# Specific difference of S-state Lamb shifts

## Statement

Let $L(nS)$ be the Lamb shift of the $nS$ level of a hydrogen-like system with nuclear charge number $Z$, electron mass $m$ and reduced mass $m_r$. Define the specific difference

$$\Delta(n)=L(1S)-n^3L(nS).$$

**(a)** Every contribution of the form $K|\psi_n(0)|^2$, with $K$ independent of $n$, drops out of $\Delta(n)$.

**(b)** At order $\alpha(Z\alpha)^4$,

$$\boxed{\;\Delta(n)=\frac{4\alpha}{3\pi}(Z\alpha)^4mc^2\left(\frac{m_r}{m}\right)^3\left[\ln k_0(n,0)-\ln k_0(1,0)\right]\;}\tag{1}$$

where $\ln k_0(n,0)$ is the Bethe logarithm of the $nS$ state, defined in (7).

## Conventions and premises

1. SI units are used. The Coulomb potential is $V=-Z\alpha\hbar c/r$, and the unperturbed Hamiltonian is $H=p^2/2m_r+V$ with eigenstates $|j\rangle$ and energies $E_j$. Sums over $j$ include the continuum. The energy unit of the Bethe logarithm is $E_Z=\tfrac12(Z\alpha)^2m_rc^2$.

2. $L(nS)$ is the shift beyond the Dirac energy with its recoil corrections. With $\ell=\ln[(m/m_r)(Z\alpha)^{-2}]$ its expansion is written as
$$L(nS)=\frac{mc^2(Z\alpha)^4}{n^3}\left(\frac{m_r}{m}\right)^3\Big\{\frac{\alpha}{\pi}\big[A_{41}\ell+A_{40}(n)+Z\alpha A_{50}+(Z\alpha)^2A_{62}\ell^2\big]$$
$$\qquad+\frac{\alpha^2}{\pi^2}\big[B_{40}+Z\alpha B_{50}+(Z\alpha)^2B_{63}\ell^3\big]+\frac{\alpha^3}{\pi^3}C_{40}+\dots\Big\}+L_{\rm nuc}(n).$$
All coefficients written without an argument $n$ belong to contact operators $K\delta^3(\mathbf r)$ with $K$ independent of $n$. So do the leading nuclear-size, Friar and nuclear-polarisability terms, which make up $L_{\rm nuc}$. The dots stand for terms outside the order of (1).

3. The electron couples to the transverse field through $(e/m)\,\mathbf p\cdot\mathbf A$. A photon energy $\Lambda$ with $E_Z\ll\Lambda\ll mc^2$ separates two regions. Below $\Lambda$ the dipole approximation and the Hamiltonian $H$ apply. Above $\Lambda$ the electron responds through its form factors, expanded to first order in the squared momentum transfer $q^2$.

4. Recoil beyond the factor $(m_r/m)^3$ is outside (1).

## Proof of (a): contact terms

For an S state of $H$,

$$|\psi_n(0)|^2=\frac{1}{\pi n^3}\left(\frac{Z\alpha m_rc}{\hbar}\right)^3.\tag{2}$$

A contact operator therefore shifts the level by $\delta E_n=K|\psi_n(0)|^2=\delta E_1/n^3$, and

$$\delta E_1-n^3\delta E_n=0.$$

By premise 2 this removes $A_{41}$, $A_{50}$, $A_{62}$, $B_{40}$, $B_{50}$, $B_{63}$, $C_{40}$ and $L_{\rm nuc}$. At order $\alpha(Z\alpha)^4$ the $n$-dependent part of $A_{40}(n)$ remains.

## Proof of (b)

### Photons above the separation energy

The slope of the charge form factor, the anomalous magnetic moment and vacuum polarisation each multiply the Fourier transform $V(q)\propto1/q^2$ by a constant times $q^2$. The product is independent of $q$, which in position space is a multiple of $\delta^3(\mathbf r)$. The magnetic moment also yields a spin-orbit operator, whose expectation value in an S state is zero because $\mathbf L|nS\rangle=0$. The contribution from above $\Lambda$ is thus $K(\Lambda)|\psi_n(0)|^2$, and by (a) it cancels in $\Delta(n)$.

### Photons below the separation energy

In a quantisation volume $\mathcal V$ a mode of frequency $\omega$ and polarisation $\boldsymbol\epsilon$ has the field amplitude $\sqrt{\hbar/(2\varepsilon_0\omega\mathcal V)}$. Second-order perturbation theory gives

$$\delta E_n=-\sum_{\rm modes}\frac{e^2}{m^2}\frac{\hbar}{2\varepsilon_0\omega\mathcal V}\sum_j\frac{|\boldsymbol\epsilon\cdot\langle j|\mathbf p|n\rangle|^2}{E_j-E_n+\hbar\omega}.$$

The sum over modes is $\mathcal V\int\omega^2d\omega\,d\Omega/(2\pi c)^3$. The two polarisations and the directions contribute

$$\int d\Omega\,(1-\cos^2\theta)=\frac{8\pi}{3}$$

times $|\mathbf p_{jn}|^2$, where $\mathbf p_{jn}=\langle j|\mathbf p|n\rangle$. Inserting $e^2=4\pi\varepsilon_0\alpha\hbar c$ and $\varepsilon=\hbar\omega$,

$$\delta E_n=-\frac{2\alpha}{3\pi m^2c^2}\sum_j|\mathbf p_{jn}|^2\int_0^\Lambda\frac{\varepsilon\,d\varepsilon}{E_j-E_n+\varepsilon}.\tag{3}$$

Now split the integrand:

$$\frac{\varepsilon}{E_j-E_n+\varepsilon}=1-\frac{E_j-E_n}{E_j-E_n+\varepsilon}.$$

The first term sums to $-(2\alpha\Lambda/3\pi m^2c^2)\langle p^2\rangle$. A free electron has the same shift in the dipole approximation, since $\mathbf p$ then connects states of equal energy. This term is the change of kinetic energy due to the electromagnetic mass. It is already contained in $H$ when $m$ is the physical mass, so it is removed.

The second term is integrated with its principal value, which gives the real part of the energy when $E_j<E_n$:

$$\delta E_n=\frac{2\alpha}{3\pi m^2c^2}\sum_j|\mathbf p_{jn}|^2(E_j-E_n)\ln\left|\frac{\Lambda+E_j-E_n}{E_j-E_n}\right|.\tag{4}$$

Terms with $E_j=E_n$ are zero, because the second term of the split vanishes before integration.

### The sum rule

The commutator $[H,\mathbf p]=i\hbar\nabla V$ gives

$$\sum_j|\mathbf p_{jn}|^2(E_j-E_n)=\tfrac12\langle n|[p_i,[H,p_i]]|n\rangle=\tfrac{\hbar^2}{2}\langle\nabla^2V\rangle,$$

with summation over $i$. Since $\nabla^2V=4\pi Z\alpha\hbar c\,\delta^3(\mathbf r)$, equation (2) leads to

$$\sum_j|\mathbf p_{jn}|^2(E_j-E_n)=2\pi Z\alpha\hbar^3c\,|\psi_n(0)|^2=\frac{2(Z\alpha)^4m_r^3c^4}{n^3}.\tag{5}$$

Define normalised weights

$$w_{jn}=\frac{n^3|\mathbf p_{jn}|^2(E_j-E_n)}{2(Z\alpha)^4m_r^3c^4},\qquad\sum_jw_{jn}=1.\tag{6}$$

They are negative for $E_j<E_n$. The Bethe logarithm is their logarithmic mean,

$$\ln k_0(n,0)=\sum_jw_{jn}\ln\frac{|E_j-E_n|}{E_Z}.\tag{7}$$

The sum converges, because the continuum weights fall off as shown in (16). For the same reason $\sum_jw_{jn}\ln|1+(E_j-E_n)/\Lambda|$ tends to zero when $\Lambda/E_Z\to\infty$. In this limit (4) becomes

$$\delta E_n=\frac{4\alpha}{3\pi}\frac{(Z\alpha)^4mc^2}{n^3}\left(\frac{m_r}{m}\right)^3\left[\ln\frac{\Lambda}{E_Z}-\ln k_0(n,0)\right].\tag{8}$$

### The difference

Multiply (8) by $n^3$ and subtract the result from its value at $n=1$. The term $\ln(\Lambda/E_Z)$ is the same in both and cancels. The contribution from above $\Lambda$ has already cancelled. What remains is

$$\Delta(n)=\frac{4\alpha}{3\pi}(Z\alpha)^4mc^2\left(\frac{m_r}{m}\right)^3\big[-\ln k_0(1,0)+\ln k_0(n,0)\big],$$

which is (1). $\square$

## Bethe logarithms of S states

To evaluate (1), the weights are needed in explicit form. From here to (16) lengths are in units of $\hbar/(Z\alpha m_rc)$, momenta in $Z\alpha m_rc$ and energies in $(Z\alpha)^2m_rc^2$. The weights and $\ln k_0$ are then independent of $Z$ and of the masses.

### Radial functions

The momentum operator acting on an S state gives $-i\hat{\mathbf r}\,dR_n/dr$ times the constant angular function. It connects $nS$ with P states alone. Since $\hat{\mathbf r}\cdot\hat{\mathbf r}=1$, the sum over the magnetic quantum number of the P state gives

$$|\mathbf p_{\nu n}|^2=\left(\int_0^\infty R_{\nu1}\frac{dR_n}{dr}r^2dr\right)^2.\tag{9}$$

The normalised hydrogenic functions are

$$R_n=\frac{2}{n^{5/2}}e^{-r/n}L^{(1)}_{n-1}\!\left(\frac{2r}{n}\right),\qquad R_{\nu1}=C_\nu\,r\,e^{-r/\nu}{}_1F_1\!\left(2-\nu;4;\frac{2r}{\nu}\right),\qquad C_\nu^2=\frac{4}{9\nu^3}\left(1-\frac1{\nu^2}\right).$$

The generating function of the Laguerre polynomials, $\sum_jL_j^{(1)}(x)t^j=(1-t)^{-2}e^{-xt/(1-t)}$, turns $R_n$ into a coefficient of a power series. With $[t^j]$ denoting the coefficient of $t^j$,

$$R_n=\frac{2}{n^{5/2}}[t^{n-1}]\frac{e^{-\sigma r}}{(1-t)^2},\qquad\sigma=\frac{1+t}{n(1-t)}.\tag{10}$$

The derivative in (9) multiplies the exponential by $-\sigma$. The remaining integral is a Laplace transform,

$$\int_0^\infty r^3e^{-(\sigma+1/\nu)r}{}_1F_1\!\left(2-\nu;4;\frac{2r}{\nu}\right)dr=6\,\frac{(\sigma-1/\nu)^{\nu-2}}{(\sigma+1/\nu)^{\nu+2}}.\tag{11}$$

It follows from $\int_0^\infty r^3e^{-ar}{}_1F_1(u;4;br)\,dr=6a^{-4}(1-b/a)^{-u}$, obtained term by term for large $a$ and continued analytically.

### The coefficient

Put $q=(\nu-n)/(\nu+n)$. Then

$$\sigma-\frac1\nu=\frac{(\nu+n)(q+t)}{n\nu(1-t)},\qquad\sigma+\frac1\nu=\frac{(\nu+n)(1+qt)}{n\nu(1-t)}.$$

The powers of $1-t$ from (10), from $\sigma$ and from (11) combine to $(1-t)^{-2-1+4}=1-t$. With the numerator $1+t$ of $\sigma$ this makes $1-t^2$, so that

$$\int_0^\infty R_{\nu1}\frac{dR_n}{dr}r^2dr=-\frac{12\,C_\nu}{n^{7/2}}\left(\frac{n\nu}{\nu+n}\right)^4[t^{n-1}](1-t^2)\frac{(q+t)^{\nu-2}}{(1+qt)^{\nu+2}}.\tag{12}$$

Let $g_j$ be the coefficients of $G(t)=(1+t/q)^{\nu-2}(1+qt)^{-\nu-2}$, with $g_j=0$ for $j<0$. The bracketed coefficient in (12) is $q^{\nu-2}P_n$, where

$$P_n=g_{n-1}-g_{n-3}.$$

Write $y=\nu^2/(\nu^2-n^2)$. Then $q+1/q=2(2y-1)$ and $\nu(1/q-q)=4ny$, and the logarithmic derivative of $G$ gives

$$\left[1+2(2y-1)t+t^2\right]G'=\left[4ny-4(2y-1)-4t\right]G.$$

Comparing the coefficients of $t^j$,

$$(j+1)g_{j+1}=\left[2(j+2)+4(n-j-2)y\right]g_j-(j+3)g_{j-1},\qquad g_0=1.\tag{13}$$

At $j=n-2$ the term with $y$ vanishes, which for $n\ge2$ simplifies the difference to

$$P_n=\frac{2n}{n-1}(g_{n-2}-g_{n-3}).$$

For $n=1$, $P_1=1$. Each $P_n$ is a polynomial in $y$.

### Weights

Square (12), multiply by $E_\nu-E_n=1/(2n^2y)$ and by $n^3/2$, and use $\nu^8(\nu+n)^{-8}q^{-4}=y^4$. For a bound P state with $\nu\ne n$,

$$w_n(\nu)=\frac{16n^2}{\nu^3}\left(1-\frac1{\nu^2}\right)y^3\left(\frac{\nu-n}{\nu+n}\right)^{2\nu}P_n(y)^2.\tag{14}$$

For $\nu=n$ the weight is zero by (6).

A continuum state of energy $k^2/2$ corresponds to $1/\nu=ik$, so $y=1/(1+n^2k^2)$ and $q=e^{-2i\arctan nk}$. The power $q^{2\nu}$ becomes $e^{-4\arctan(nk)/k}$. Coulomb functions normalised per unit energy have $C_k^2=\tfrac49(1+k^2)/(1-e^{-2\pi/k})$ in place of $C_\nu^2$. The weight per unit energy is therefore

$$w_n(k)=\frac{16n^2(1+k^2)}{1-e^{-2\pi/k}}\,y^3e^{-4\arctan(nk)/k}P_n(y)^2,\tag{15}$$

and it is integrated with $k\,dk$.

For large $k$, $y\to0$ and the equation for $G$ reduces to $G'/G=4/(1-t)$. Hence $G=(1-t)^{-4}$, $g_j=(j+1)(j+2)(j+3)/6$ and $P_n=n^2$. The weight becomes

$$w_n(k)\to\frac{8}{\pi k^3},\tag{16}$$

independent of $n$. This proves the convergence used in (7) and (8). It also shows that high-lying intermediate states weight all S states alike, as a contact term does.

The plot below shows the continuum weights (15) of the 8S and 12S states, each divided by the 1S weight at the same $k$. At small $k$ both excited states have the larger weight, while at large $k$ the two ratios tend to 1, as (16) requires.

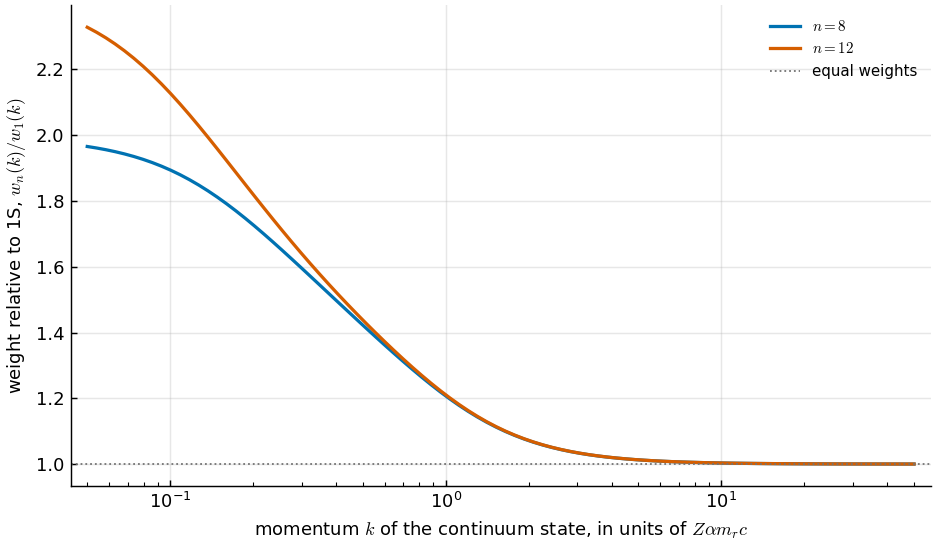

### Sum to be evaluated

Since $E_Z$ is one half in the present energy unit, (7) reads

$$\ln k_0(n,0)=\sum_{\nu\ge2,\,\nu\ne n}w_n(\nu)\ln\left|\frac1{n^2}-\frac1{\nu^2}\right|+\int_0^\infty w_n(k)\ln\left(\frac1{n^2}+k^2\right)k\,dk.\tag{17}$$

Bound states up to $\nu=M$ are summed one by one. The rest is summed by the midpoint rule, which replaces $\sum_{\nu>M}f(\nu)$ by $\int_{M+1/2}^\infty f(\nu)\,d\nu$.

## Numerical illustration: hydrogen, n = 8 and n = 12

Take $Z=1$, the proton as nucleus, and $M=$ 60. The recurrence (13) supplies $P_8$ and $P_{12}$. For each of the three states the computed weights satisfy the sum rule (6) to within one part in a million. The prefactor of (1), divided by Planck's constant $h$, is 1083.4 MHz.

| State | $\ln k_0(n,0)$ | $\ln k_0(n,0)-\ln k_0(1,0)$ | $\Delta(n)/h$ in MHz |
|---|---|---|---|
| 1S | 2.9841 | 0 | 0 |
| 8S | 2.7303 | −0.2539 | −275.0 |
| 12S | 2.7262 | −0.2579 | −279.5 |

Both differences are negative: the scaled shift $n^3L(nS)$ of either excited state exceeds $L(1S)$ at this order. Subtracting the two definitions eliminates $L(1S)$ and gives

$$12^3L(12S)-8^3L(8S)=\Delta(8)-\Delta(12),$$

which amounts to $h$ times 4.43 MHz. These values are the contribution of order $\alpha(Z\alpha)^4$ under the premises above.